# Moments, surface band narrowing and the square-root terminator

## Model and conventions

A model fcc contact metal fills the half-space below a (111) surface. One further atom of the same metal, the adatom, sits in the threefold hollow that continues the fcc stacking. Every atom $i$ carries one real orbital $|i\rangle$, and the orbitals are orthonormal. With $t>0$,

$$H=\varepsilon_0\sum_i|i\rangle\langle i|-t\sum_{\langle ij\rangle}\big(|i\rangle\langle j|+|j\rangle\langle i|\big),\qquad h=H-\varepsilon_0 ,$$

where the second sum runs over nearest-neighbour pairs. The values $\varepsilon_0$ and $t$ are the same for all atoms. The coordination number $Z$ is 12 in the bulk, 9 in the clean (111) surface and 3 for the adatom.

For a chosen atom 0, the local density of states $\rho(E)$, per spin and normalised to one, follows from the resolvent:

$$G_0(E)=\langle0|(E-H)^{-1}|0\rangle=\int\frac{\rho(E')\,dE'}{E-E'},\qquad \rho(E)=-\frac1\pi\,\mathrm{Im}\,G_0(E+i0).$$

Its moments about the orbital energy are $\mu_p=\int(E-\varepsilon_0)^p\rho(E)\,dE$.

**Two widths.** The *support* of $\rho$ is an interval $[E_-,E_+]$ of length $B=E_+-E_-$. The *effective width* $W$ measures the spread of $\rho$ and is fixed by its second moment. The two must be kept apart, as the bulk band shows. Let $x,y,z$ be the Bloch phases along three primitive vectors at mutual angles of 60°. The twelve neighbours give

$$E(\mathbf k)-\varepsilon_0=4t-t\,\big|1+e^{ix}+e^{iy}+e^{iz}\big|^2 .$$

The squared modulus takes all values from 0 (at $x=0$, $y=z=\pi$) to 16 (at $x=y=z=0$). The bulk band is therefore the interval from $\varepsilon_0-12t$ to $\varepsilon_0+4t$, with $B=16t$ and centre $\varepsilon_0-4t$.

The substrate with its adatom is an fcc crystal from which atoms have been removed. For a normalised state $\psi$ on the remaining atoms, $\langle\psi|h|\psi\rangle$ has the value it has in the full crystal, so it lies between $-12t$ and $4t$. No state splits off outside the bulk band. It is a premise that the adatom's $\rho$ extends over this whole interval, without a gap.

## The result

1. The moment $\mu_p$ is the sum over closed paths of $p$ hops that start and end on atom 0. In particular $\mu_2=Zt^2=b_1^2$.
2. Effective widths of surface and bulk atoms obey $W_s/W_b=\sqrt{Z_s/Z_b}$.
3. In the continued fraction
$$G_0(E)=\cfrac{1}{E-a_0-\cfrac{b_1^2}{E-a_1-\cfrac{b_2^2}{E-a_2-\cdots}}}$$
the coefficients tend to $a=(E_-+E_+)/2$ and $b=B/4$, and the tail tends to
$$\tau(E)=\frac{E-a-\sqrt{(E-a)^2-4b^2}}{2b^2},$$
with the branch of the root for which $\tau\to1/E$ at large $|E|$.

## First derivation: paths and the recursion chain

**Moments.** By the spectral theorem, $\mu_p=\langle0|h^p|0\rangle$. Inserting $\sum_i|i\rangle\langle i|=1$ between the factors gives

$$\mu_p=\sum_{i_1,\dots,i_{p-1}}\langle0|h|i_1\rangle\langle i_1|h|i_2\rangle\cdots\langle i_{p-1}|h|0\rangle=(-t)^pN_p .$$

A term is nonzero when each successive pair is a pair of nearest neighbours. Hence $N_p$ is the number of closed $p$-hop paths through atom 0. No path returns after one hop, so $\mu_1=0$. A two-hop path goes to one of the $Z$ neighbours and back, so $\mu_2=Zt^2$.

**Widths.** Suppose that the densities of the two atoms have the same shape and differ in scale:

$$\rho_i(E)=\frac1{W_i}\,f\!\left(\frac{E-\varepsilon_0}{W_i}\right),\qquad i=s,b .$$

With $u=(E-\varepsilon_0)/W_i$, the second moment is $\mu_2^{(i)}=W_i^2\int u^2f(u)\,du$. The integral is common to both atoms and cancels in the ratio:

$$\frac{W_s}{W_b}=\sqrt{\frac{\mu_2^{(s)}}{\mu_2^{(b)}}}=\sqrt{\frac{Z_s}{Z_b}} .$$

**Chain.** Start from $|0)=|0\rangle$ and build new normalised states by

$$b_{n+1}|n+1)=(H-a_n)|n)-b_n|n-1),\qquad a_n=(n|H|n),$$

with $b_0=0$ and $b_{n+1}>0$. The construction does not end, because a finite chain would give a density of finitely many spikes instead of an interval.

The states are orthonormal by induction. The choice of $a_n$ removes the component along $|n)$. The term $b_n|n-1)$ removes the component along $|n-1)$, since $(n-1|H|n)=b_n$. For $m<n-1$ the vector $H|m)$ lies in the span of $|0),\dots,|m+1)$, so $(m|H|n)=0$ already. In this basis $H$ is tridiagonal, with diagonal $a_n$ and off-diagonal $b_n$.

The first step reads $b_1|1)=(H-\varepsilon_0)|0\rangle=-t\sum_j|j\rangle$, summed over the $Z$ neighbours. Therefore $a_0=\varepsilon_0$ and $b_1^2=Zt^2=\mu_2$.

**Continued fraction.** Cut the chain after a large number of sites, and let $D_n(E)$ be the determinant of $E-H$ for the piece that starts at site $n$. Cramer's rule gives $G_0=D_1/D_0$, and expansion along the first row gives

$$D_n=(E-a_n)D_{n+1}-b_{n+1}^2D_{n+2}.$$

With $G_n=D_{n+1}/D_n$ this becomes

$$G_n=\frac1{E-a_n-b_{n+1}^2G_{n+1}} .$$

Iteration produces the continued fraction. For $\mathrm{Im}\,E\neq0$ the resolvents of the cut chains converge to that of the infinite chain, because $H$ is bounded.

**Limits of the coefficients.** Assume that $a_n\to a$ and $b_n\to b>0$. The chain then differs from the constant chain with entries $a$ and $b$ by a tridiagonal matrix whose entries tend to zero. Such a matrix is a compact operator, and by Weyl's theorem the two chains have the same essential spectrum.

For the constant chain, the unitary sine transform

$$\phi(\theta)=\sqrt{2/\pi}\,\sum_{n\ge0}\psi_n\sin[(n+1)\theta],\qquad 0<\theta<\pi,$$

turns the matrix into multiplication by $a+2b\cos\theta$. Its spectrum is the interval $[a-2b,\,a+2b]$.

The spectrum of the original chain is the support of $\rho$, the interval $[E_-,E_+]$. It has no isolated points, so all of it is essential spectrum. Equating the edges gives

$$a-2b=E_-,\quad a+2b=E_+\quad\Longrightarrow\quad a=\frac{E_-+E_+}2,\qquad b=\frac B4 .$$

**Terminator.** Removing the first site of the constant half-infinite chain leaves the same chain. Its end-site resolvent $\tau$ therefore reproduces itself:

$$\tau=\frac1{E-a-b^2\tau}\quad\Longleftrightarrow\quad b^2\tau^2-(E-a)\tau+1=0 .$$

The two roots coincide at $E=a\pm2b$ alone. Outside the band interval a root can thus be followed continuously from large $|E|$, where a resolvent behaves as $1/E$. This selects the stated $\tau$. Just above the real axis inside the band, the square root equals $i\sqrt{4b^2-(E-a)^2}$, and the density of the end site is

$$\sigma(E)=\frac{\sqrt{4b^2-(E-a)^2}}{2\pi b^2}.$$

The tail of the real chain beyond site $n$ differs from the constant chain by a matrix whose norm $\delta_n$ tends to zero. The resolvent identity gives $|G_n-\tau|\le\delta_n/(\mathrm{Im}\,E)^2$ for $\mathrm{Im}\,E>0$. Hence $G_n\to\tau$, and $\tau$ terminates the fraction.

## Second derivation: Green equation and orthogonal polynomials

This route uses neither powers of $h$ nor a chain of states. It works with functions of energy.

**Moments.** Put $\omega=E-\varepsilon_0$ with $|\omega|>12t$. The elements $G_{j0}=\langle j|(\omega-h)^{-1}|0\rangle$ solve

$$\omega G_{j0}=\delta_{j0}-t\sum_{k\,\mathrm{nn}\,j}G_{k0} .$$

Let $N_p(j)$ be the number of $p$-hop paths from atom 0 to atom $j$. The last hop arrives from a neighbour, so $N_{p+1}(j)=\sum_{k\,\mathrm{nn}\,j}N_p(k)$, with $N_0(j)=\delta_{j0}$. The generating function $\Gamma_j(s)=\sum_pN_p(j)s^p$ therefore obeys

$$\Gamma_j=\delta_{j0}+s\sum_{k\,\mathrm{nn}\,j}\Gamma_k .$$

An atom has at most 12 neighbours, so $\sum_jN_p(j)\le12^p$, and the series is summable over $p$ and $j$ for $12|s|<1$. With $s=-t/\omega$, the function $\Gamma_j/\omega$ satisfies the equation for $G_{j0}$. The solution is unique: a square-summable difference $d$ of two solutions would satisfy $hd=\omega d$, which is impossible for $|\omega|>12t$. Hence

$$G_0=\sum_{p\ge0}\frac{(-t)^pN_p(0)}{\omega^{p+1}},\qquad\text{while}\qquad G_0=\int\frac{\rho(E')\,dE'}{E-E'}=\sum_{p\ge0}\frac{\mu_p}{\omega^{p+1}} .$$

Comparing coefficients gives $\mu_p=(-t)^pN_p(0)$, the moment theorem. At $p=2$ it reads $\mu_2=Zt^2$.

**Widths.** Represent each density by a rectangle of width $W$ and height $1/W$ centred on $\varepsilon_0$. Its resolvent is

$$\frac1W\ln\frac{\omega+W/2}{\omega-W/2}=\frac1\omega+\frac{W^2}{12\,\omega^3}+\cdots .$$

Matching the $\omega^{-3}$ term to $Zt^2/\omega^3$ gives $W=\sqrt{12Z}\,t$. The ratio for two atoms is $\sqrt{Z_s/Z_b}$.

**Continued fraction.** Let $\pi_n(E)$ be the polynomials with leading term $E^n$ that are orthogonal with weight $\rho$, and write $\|\pi_n\|^2=\int\pi_n^2\rho\,dE$. Expanding $E\pi_n$ in these polynomials and using orthogonality gives

$$\pi_{n+1}=(E-a_n)\pi_n-b_n^2\pi_{n-1},\qquad a_n=\frac{\int E\pi_n^2\rho\,dE}{\|\pi_n\|^2},\qquad b_n^2=\frac{\|\pi_n\|^2}{\|\pi_{n-1}\|^2},$$

with $\pi_0=1$ and $\pi_{-1}=0$. Since $\mu_1=0$, the first coefficient is $a_0=\varepsilon_0$ and $\pi_1=E-\varepsilon_0$. Hence $b_1^2=\|\pi_1\|^2=\mu_2=Zt^2$.

Define $Q_n(E)=\int\pi_n(E')\rho(E')\,dE'/(E-E')$, so that $Q_0=G_0$. Writing $E'=E-(E-E')$ under the integral, and using $\int\pi_n\rho\,dE'=0$ for $n\ge1$, gives

$$Q_1=(E-a_0)Q_0-1,\qquad Q_{n+1}=(E-a_n)Q_n-b_n^2Q_{n-1}\quad(n\ge1).$$

For $\mathrm{Im}\,E\neq0$ no $Q_n$ vanishes. Indeed $[\pi_n(E)-\pi_n(E')]/(E-E')$ has degree $n-1$ in $E'$ and is orthogonal to $\pi_n$, so that $\pi_n(E)Q_n(E)=\int\pi_n^2(E')\rho(E')\,dE'/(E-E')$, whose imaginary part is nonzero. Division is allowed and gives

$$G_0=\frac1{E-a_0-Q_1/Q_0},\qquad \frac{Q_n}{Q_{n-1}}=\frac{b_n^2}{E-a_n-Q_{n+1}/Q_n} .$$

This is the continued fraction.

**Limits of the coefficients.** Map the band to $[-1,1]$ by $E=(E_-+E_+)/2+(B/2)x$. Rakhmanov's theorem states that, for a weight supported on $[-1,1]$ whose absolutely continuous part is positive almost everywhere there, the coefficients tend to 0 and $1/2$. The map shifts and scales $a_n$ and scales $b_n$ by $B/2$. Hence $a_n\to(E_-+E_+)/2$ and $b_n\to B/4$.

The rectangle shows both ends of the sequence. Its polynomials are Legendre polynomials, with

$$b_n=\frac W2\,\frac n{\sqrt{4n^2-1}} .$$

At $n=1$ this gives $b_1^2=W^2/12$, the second moment. As $n\to\infty$ it gives $W/4$; for the rectangle, support and effective width coincide.

**Terminator.** The density with constant coefficients follows from the Chebyshev polynomials of the second kind, $U_n(\cos\theta)=\sin[(n+1)\theta]/\sin\theta$. They obey $2xU_n=U_{n+1}+U_{n-1}$ and are orthonormal on $[-1,1]$ with weight $(2/\pi)\sqrt{1-x^2}$, so they belong to the constant coefficients 0 and $1/2$. With $E'=a+2b\cos\theta$, the resolvent for constant $a$ and $b$ is

$$\tau(E)=\frac2\pi\int_0^\pi\frac{\sin^2\theta\,d\theta}{E-a-2b\cos\theta} .$$

Set $E-a=b(w+1/w)$ with $|w|<1$. Then

$$\frac1{E-a-2b\cos\theta}=\frac{w}{b(1-w^2)}\Big(1+2\sum_{m\ge1}w^m\cos m\theta\Big).$$

Since $\sin^2\theta=(1-\cos2\theta)/2$, the constant term and the term $m=2$ survive. Together they integrate to $(\pi/2)(1-w^2)$. Therefore $\tau=w/b$. Solving $w^2-(E-a)w/b+1=0$ for the root with $|w|<1$ gives

$$\tau=\frac{E-a-\sqrt{(E-a)^2-4b^2}}{2b^2},$$

with $\tau\to1/E$ at large $|E|$. The coefficients beyond level $n$ approach the constant ones uniformly as $n$ grows, so the tail $Q_n/(b_n^2Q_{n-1})$ tends to $\tau$ for $\mathrm{Im}\,E>0$.

## The adatom on the fcc (111) surface

The hopping is assumed to be $t=$ 0.5 eV. The rectangular effective width $W=\sqrt{12Z}\,t$ then has these values in the model:

| Atom | $Z$ | $b_1$ (eV) | $W$ (eV) | $W/W_b$ |
|---|---|---|---|---|
| Bulk | 12 | 1.73 | 6 | 1 |
| Clean (111) surface | 9 | 1.50 | 5.20 | 0.866 |
| Adatom | 3 | 0.866 | 3 | 0.500 |

The support stays at $B=$ 8 eV for the adatom as for the bulk. Band narrowing here means that weight gathers nearer to $\varepsilon_0$, while the band edges stay in place.

Two further coefficients follow from path counting. The three neighbours of the adatom touch one another, so there are $3\times2$ closed three-hop paths and $\mu_3=-6t^3$. For $p=4$, count the two-hop paths that reach each atom. A closed four-hop path joins two of them, so $N_4$ is the sum of the squared counts:

- The adatom is reached in 3 ways, which contributes 9.
- Each of its three neighbours is reached in 2 ways, which contributes 12.
- In the rest of the surface layer, three atoms are reached in 2 ways and six in 1 way, which contributes 18.
- In the layer below, three atoms are reached in 2 ways and three in 1 way, which contributes 15.

The sum is $N_4=$ 54. On the recursion chain, with energies measured from $\varepsilon_0$, the same moments are

$$\mu_3=b_1^2a_1,\qquad \mu_4=b_1^2\,(b_1^2+a_1^2+b_2^2) .$$

Hence $a_1=-2t$ and $b_2^2=11t^2$. The limits are $a=-4t$ and $b=4t$.

Ending the fraction with $\tau$ after $b_2$ gives a closed density. Write $x=(E-\varepsilon_0)/t$, measure all coefficients from $\varepsilon_0$ in units of $t$, and define

$$q=\frac{\sqrt{4b^2-(x-a)^2}}{2b^2},\qquad r=x-a_1-b_2^2\,\frac{x-a}{2b^2} .$$

Taking the imaginary part of $1/[x-b_1^2/(r+ib_2^2q)]$ yields

$$t\,\rho(E)=\frac{b_1^2b_2^2\,q}{\pi\,\big[(xr-b_1^2)^2+(b_2^2qx)^2\big]} .$$

At $E=\varepsilon_0$ this terminated density is 0.505 states per eV and spin. It reproduces $\mu_0$ to $\mu_4$, because a closed path of at most four steps on the chain depends on no coefficient beyond $b_2$.

Most of the adatom's weight gathers in a peak near $\varepsilon_0$, while a thin tail reaches down to the lower band edge. The curve is the terminated density for $t=$ 0.5 eV, drawn over the whole support $B$. The vertical lines at $\pm W/2$ mark the adatom's rectangular effective width, which is much narrower than the support.

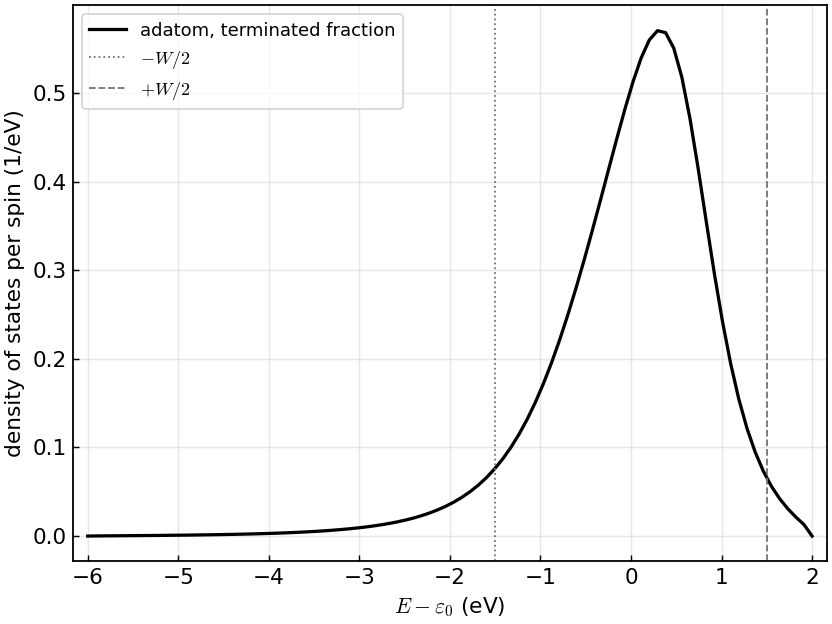

## What each route assumes

**Both routes** use one orthonormal orbital per atom, equal $\varepsilon_0$ and equal nearest-neighbour $t$ at every atom, and a local density whose support is a single interval.

**The first route** assumes for the width ratio that the two densities share one shape, which may be any shape with a finite second moment. For the terminator it assumes that $a_n$ and $b_n$ converge, and it derives their limits from the band edges. By the same use of Weyl's theorem, a band with a gap inside it cannot have convergent coefficients with $b>0$, since these would give one unbroken interval.

**The second route** assumes rectangles for the width ratio. For the terminator it assumes that the absolutely continuous part of $\rho$ is positive almost everywhere in the interval. Convergence of the coefficients is then a consequence, through Rakhmanov's theorem, and no longer a premise.